Dear colleague,

Rotating your sample while you sputter a depth profile replaces the two curvature coefficients of the surface by their mean. Ripple growth then slows to a rate fixed by that mean, or stops if the mean is not negative. The five problems below derive this and then apply it to your Ge crater under Xe⁺.

Let $h(x,y,t)$ be the height relative to the evenly receding mean surface, with $x$ along the projection of the beam onto the surface and $y$ across it. For small slopes I take the linear model

$$h_t=n_x h_{xx}+n_y h_{yy}-K\nabla^4 h,\qquad K>0,$$

with constant real coefficients. A positive $n_x$ or $n_y$ smooths the surface, and a negative one roughens it.

### Problem 1. Which ripple grows fastest on a sample at rest?

Find the growth rate of a sinusoidal ripple and its largest value, given that at least one of $n_x$, $n_y$ is negative.

**Solution.** Insert $h=A(t)\,e^{i(k_xx+k_yy)}$ with $k_x=k\cos\varphi$ and $k_y=k\sin\varphi$. Each second derivative brings down a factor $-k_x^2$ or $-k_y^2$, and $\nabla^4$ brings down $k^4$. Hence $\dot A=\sigma A$ with

$$\sigma=-N(\varphi)\,k^2-Kk^4,\qquad N(\varphi)=n_x\cos^2\varphi+n_y\sin^2\varphi .$$

$N$ is a weighted mean of $n_x$ and $n_y$, so its smallest value is the smaller of the two. Call that value $-m$, with $m>0$. At fixed $k$ the largest rate belongs to a wave vector along the corresponding axis. Completing the square there gives

$$\sigma=mk^2-Kk^4=\frac{m^2}{4K}-K\left(k^2-\frac{m}{2K}\right)^2 .$$

The fastest ripple therefore has

$$\sigma_\mathrm{s}=\frac{m^2}{4K},\qquad k_\mathrm{s}^2=\frac{m}{2K},\qquad \lambda_\mathrm{s}=2\pi\sqrt{\frac{2K}{m}} .$$

If you add terms with odd derivatives and real coefficients to the model, they contribute imaginary parts to $\sigma$. They shift the ripple's phase and leave $|A|$ as it is.

### Problem 2. What does rotation do to one ripple?

The sample turns about its mean surface normal at constant angular speed $\Omega$. Follow the amplitude of a ripple that is fixed to the sample.

**Solution.** The axis is the surface normal, so the angle of incidence stays constant and $n_x$, $n_y$ keep their values. What turns is the pair of axes to which they belong. In the sample's frame the wave vector is fixed, and its angle to the projected beam is $\varphi-\Omega t$, where $\varphi$ is the angle at $t=0$. So

$$\frac{d\ln A}{dt}=-N(\varphi-\Omega t)\,k^2-Kk^4 .$$

Split $N$ into its mean and its oscillation:

$$N(\psi)=\bar n+\frac{n_x-n_y}{2}\cos2\psi,\qquad \bar n=\frac{n_x+n_y}{2}.$$

Integration from 0 to $t$ gives

$$\ln\frac{A(t)}{A(0)}=-(\bar n k^2+Kk^4)\,t-\frac{n_x-n_y}{2}\,\frac{k^2}{\Omega}\,\sin(\Omega t)\cos(\Omega t-2\varphi).$$

The last term vanishes whenever $\Omega t$ is a multiple of $\pi$. After each half turn the ripple has thus grown or shrunk exactly as if both coefficients were $\bar n$, whatever the speed of rotation. Between half turns the logarithm departs from this averaged law by at most

$$b=\frac{|n_x-n_y|}{2}\,\frac{k^2}{\Omega}.$$

"Fast" rotation means $b\ll1$. The averaged law then holds at every moment.

### Problem 3. How fast can a ripple grow on a rotating sample?

Find the largest averaged rate and compare it with the rate at rest.

**Solution.** The averaged rate is $-\bar nk^2-Kk^4$, with no dependence on $\varphi$, so no direction is preferred. There are two cases.

- **If $n_x+n_y<0$**, repeat Problem 1 with $m$ replaced by $-\bar n$:

$$\sigma_\mathrm{r}=\frac{1}{K}\left(\frac{n_x+n_y}{4}\right)^2,\qquad k_\mathrm{r}^2=-\frac{n_x+n_y}{4K}.$$

- **If $n_x+n_y\ge0$**, both terms of the rate are non-positive and the second is negative for $k\neq0$. Every ripple decays.

Check the sign of the sum before you use the formula: the square gives a positive number for a positive sum too, although nothing grows there.

To see how much you gain, write $-m$ for the more negative coefficient and $p$ for the other, so that $p\ge-m$. For $p<m$,

$$\frac{\sigma_\mathrm{r}}{\sigma_\mathrm{s}}=\frac{1}{4}\left(1-\frac{p}{m}\right)^2 .$$

Equal coefficients, $p=-m$, give a ratio of 1, and rotation gains nothing. At $p=0$ the rate falls to a quarter. A positive $p$ lowers it further, and growth stops at $p=m$.

### Problem 4. Can rotation remove a ripple that is already there?

Suppose the fastest ripple of Problem 1 has formed at rest, and you then switch the rotation on. Find its averaged rate.

**Solution.** Put $k_\mathrm{s}^2$ from Problem 1 and $\bar n=(p-m)/2$ into the averaged rate:

$$\sigma=\frac{m-p}{2}\,\frac{m}{2K}-\frac{m^2}{4K}=-\frac{mp}{4K}.$$

The old ripple decays if $p>0$ and keeps growing if $p<0$. For $0<p<m$ it decays while longer ripples grow, because $k_\mathrm{r}<k_\mathrm{s}$.

### Problem 5. What does this mean for your Ge crater?

You sputter Ge with 1000 eV Xe⁺ at 65° from the surface normal, down to a depth of 300 nm. One turn of the sample takes 10 s. Compare the ripples with and without rotation.

**Solution.** Ion, energy and angle enter through the coefficients. I assume the following values for a model of this crater:

- $n_x=-m$ with $m$ = 0.2 nm²/s
- $n_y=p$ with $p$ = 0.08 nm²/s
- $K$ = 4 nm⁴/s
- an erosion speed of 0.2 nm/s along the normal
- an initial amplitude of 0.02 nm in each of the two fastest modes, at rest and rotating

The results are the model's, not measured properties of germanium.

The crater takes 1500 s, which is 300 half turns, so the averaged law gives the final amplitude exactly within the model. The sum $n_x+n_y$ is −0.120 nm²/s. It is negative, so growth slows but does not stop.

| Fastest ripple | At rest | Rotating |
|---|---|---|
| Wavelength (nm) | 39.7 | 72.6 |
| Growth rate (s⁻¹) | 0.00250 | 2.25 × 10⁻⁴ |
| Amplitude gain | 42.5 | 1.40 |
| Final amplitude (nm) | 0.850 | 0.0280 |

The ratio of the rates is 0.0900, in agreement with $(1-p/m)^2/4$. At rest the ripple's largest slope, $k_\mathrm{s}A$, reaches 0.134 at the crater floor.

In the sense of Problem 2, your rotation is fast. For every ripple with $k\le k_\mathrm{s}$, the amplitude between half turns stays within 0.56 % of the averaged law.

If you start the rotation only after the crater has been sputtered at rest, Problem 4 applies. Since $p>0$, the old ripple shrinks by a factor $e$ for each further 200 nm of depth. Rotating from the first second avoids that loss of depth.

Compared with the sample at rest, the rotating sample has a much lower maximum growth rate, at a smaller $k$, and its averaged rate is already negative at $k_\mathrm{s}$, where the old ripple sits. The figure shows both rates against $k$ for your crater, with $m$ = 0.2 nm²/s, $p$ = 0.08 nm²/s and $K$ = 4 nm⁴/s; the curve at rest is for a wave vector along the projected beam.

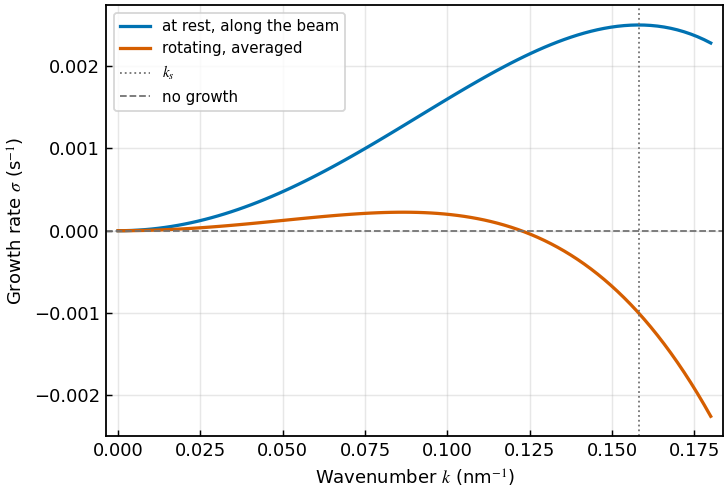

To stop growth altogether at the same $n_x$, you need conditions under which $n_y$ is at least 0.2 nm²/s. The quantity to determine for your beam is therefore the sign of $n_x+n_y$: it decides whether rotation delays the ripples or prevents them.